# Kroll–Watson scattering: limits and scaling

## Cross sections and sum rule

A nonrelativistic electron (charge $-e$, mass $m$, energy $E$, wavenumber $k$) scatters from a static short-range potential $V$. The uniform, linearly polarised field $\boldsymbol{\mathcal E}_0\cos\omega t$ has wavelength $\lambda$ and intensity $I=c\varepsilon_0\mathcal E_0^2/2$ (SI units).

The electron quivers with amplitude $\boldsymbol\alpha_0=e\boldsymbol{\mathcal E}_0/m\omega^2$. In its quivering frame the potential is $V(\mathbf r+\boldsymbol\alpha_0\cos\omega t)$, whose Fourier component at $\mathbf Q=\mathbf k_f-\mathbf k_i$ gains the factor

$$e^{ix\cos\omega t}=\sum_n i^nJ_n(x)e^{-in\omega t},\qquad x=\boldsymbol\alpha_0\cdot\mathbf Q.$$

Term $n$ describes absorption of $n$ photons (emission if negative), so $k_f=k\sqrt{1+n\hbar\omega/E}$. For open channels in first Born order, at any frequency, the golden rule gives the Bunkin–Fedorov formula

$$\frac{d\sigma_n}{d\Omega}=\frac{k_f}{k}J_n^2(x)\frac{d\sigma_{\rm el}}{d\Omega},$$

where $d\sigma_{\rm el}/d\Omega=|f|^2$ is the field-free cross section.

The Kroll–Watson theorem extends this beyond Born order for $\omega\to0$ at fixed $n$ and $x\ne0$, provided $f$ is nonresonant. There $f$ is evaluated at the equal-length wave vectors

$$\mathbf k_{i,f}^*=\mathbf k_{i,f}-\frac{nm\omega}{\hbar x}\boldsymbol\alpha_0.$$

Parseval's theorem, applied to the phase factor and its derivative, gives

$$\sum_nJ_n^2=1,\qquad\sum_nn^2J_n^2=x^2/2.$$

As $\omega\to0$ at fixed $\alpha_0$, the shifts vanish and $k_f\to k$, so **the channels sum to the field-free cross section**.

## Dimensionless groups

The six quantities $m,\hbar,E,\omega,e\mathcal E_0$ and the potential's range $a$ form three groups:

$$\delta=\frac{\hbar\omega}{E},\qquad\eta=\frac{m\omega\alpha_0}{\hbar k},\qquad\kappa=ka.$$

Henceforth take Born order, polarisation along $\mathbf k_i$ and right-angle scattering. Then $Q^2=k^2(2+n\delta)$ and, dropping the sign, $x=k\alpha_0=2\eta/\delta\propto\lambda^2\sqrt{IE}$ for every $n$.

## Limits

**Coupling $x$.** For $x\ll1$ the Bessel series gives

$$J_n^2=\frac{(x/2)^{2|n|}}{(|n|!)^2}\left[1-\frac{x^2}{2(|n|+1)}+\dots\right],$$

so channel $n$ scales as $I^{|n|}$. For $x\gg1+n^2$, Hankel's expansion gives

$$J_n^2\simeq\frac{2}{\pi x}\left[\cos^2\chi-\frac{4n^2-1}{8x}\sin2\chi\right],\qquad\chi=x-\frac{n\pi}{2}-\frac\pi4.$$

At large $x$, stationary phase selects $n=x\sin\phi$, with $\phi=\omega t$ uniformly distributed. Energy transfers thus span $\pm2\eta E$.

**Photon energy $\delta$.** For $|n|\delta\ll1$, $k_f/k\simeq1+n\delta/2$. Emission closes at $\delta=1$. For $n\delta\gg1$, $k_f/k\simeq\sqrt{n\delta}\,[1+1/(2n\delta)]$.

**Quiver speed $\eta$.** The summed cross section divided by the field-free one is

$$S=\sum_{n\ \rm open}J_n^2\,g(n\delta),\qquad g(u)=\sqrt{1+u}\,\left|\frac{f(k\sqrt{2+u})}{f(k\sqrt2)}\right|^2.$$

For $\eta,\delta\ll1$, expand $g$. Odd moments cancel, leaving

$$S\simeq1+\tfrac14g''(0)\,\delta^2x^2=1+g''(0)\,\eta^2.$$

At $\eta=1/2$ the emission span reaches $E$. For $\eta\gg1$, constant $f$ and $\delta\to0$, averaging $\operatorname{Re}\sqrt{1+2\eta\sin\phi}$ over $\phi$ gives, with Euler's beta function $B$,

$$S\simeq\frac{\sqrt{2\eta}}{2\pi}\left[B(\tfrac34,\tfrac12)+\frac{B(\tfrac14,\tfrac12)}{4\eta}\right].$$

**Target size $\kappa$.** Model hydrogen as a frozen 1s atom without exchange, with $a$ the Bohr radius:

$$V=-\frac{e^2}{4\pi\varepsilon_0}\left(\frac1r+\frac1a\right)e^{-2r/a}.$$

Its Born amplitude, with $q=Qa=\kappa\sqrt{2+n\delta}$, is

$$f=2a\,\frac{8+q^2}{(4+q^2)^2}.$$

This passes from $a(1-3q^2/8)$ at small $q$ to $(2a/q^2)(1-16/q^4)$ at large $q$, crossing over near $q=2$.

## Hydrogen in a CO₂ laser

Take $E$ = 10 eV, $I$ = 1.0 × 10⁸ W/cm² and an assumed wavelength of 10.6 µm. Then $\alpha_0$ = 0.153 nm, $\delta$ = 0.0117, $\eta$ = 0.0145, $\kappa$ = 0.857 and $x$ = 2.48.

| Crossover | Location, other inputs fixed | Scaling |
|---|---|---|
| $x=1$ | $I$ = 1.63 × 10⁷ W/cm² | $\lambda^{-4}E^{-1}$ |
| $\eta=1/2$ | $I$ = 1.19 × 10¹¹ W/cm² | $E\lambda^{-2}$ |
| $\delta=1$ | $\lambda$ = 124 nm | $E^{-1}$ |
| $q=2$, $n=0$ | $E$ = 27.2 eV | $a^{-2}$ |

The model's channel cross sections, relative to the field-free value, are:

| $n$ | −3 | −2 | −1 | 0 | 1 | 2 | 3 |
|---|---|---|---|---|---|---|---|
| $J_n^2g(n\delta)$ | 0.0449 | 0.195 | 0.252 | 0.0014 | 0.253 | 0.197 | 0.0452 |

The elastic channel is nearly empty because $x$ lies near the first zero of $J_0$, 2.40. Yet direct summation gives $S-1$ = −8.94 × 10⁻⁵, matching $g''(0)\eta^2$ = −8.94 × 10⁻⁵. For $\eta,\delta\ll1$ at fixed $\kappa$, to leading order, the redistribution among channels is set by $x$, while the change in their sum scales as $\eta^2$.

Comparing the channels $J_n^2g(n\delta)$ for $n=0$ to 3 with the sum $S$ over all channels, as the intensity varies at $E$ = 10 eV and $\lambda$ = 10.6 µm, shows this separation of scales. Around $x=1$, at 1.63 × 10⁷ W/cm², the elastic channel is losing its weight to the inelastic ones, which then peak in turn and oscillate; the tabulated case lies just past the first elastic zero. The sum stays indistinguishable from 1 throughout, because $\eta$ remains small.

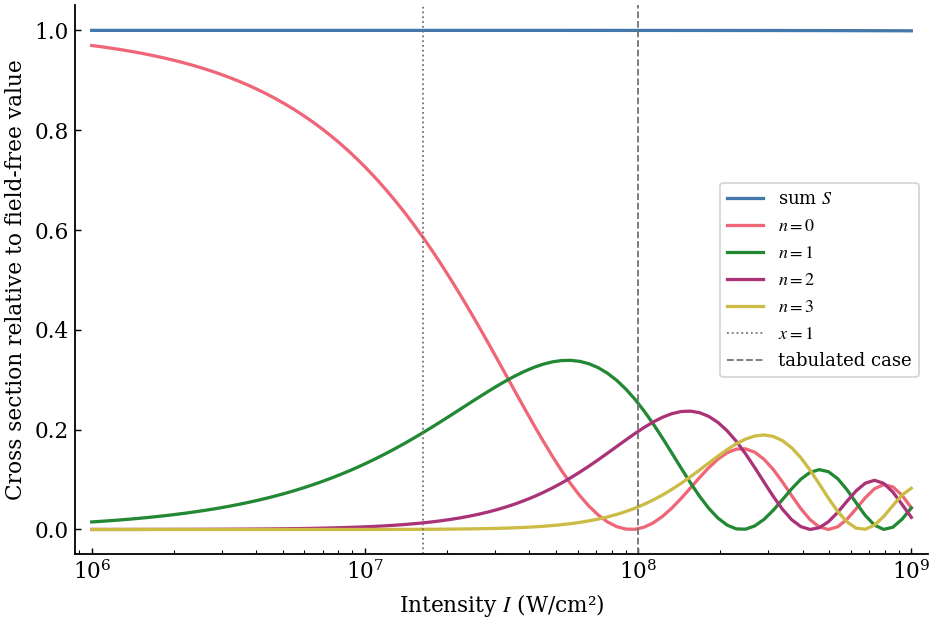

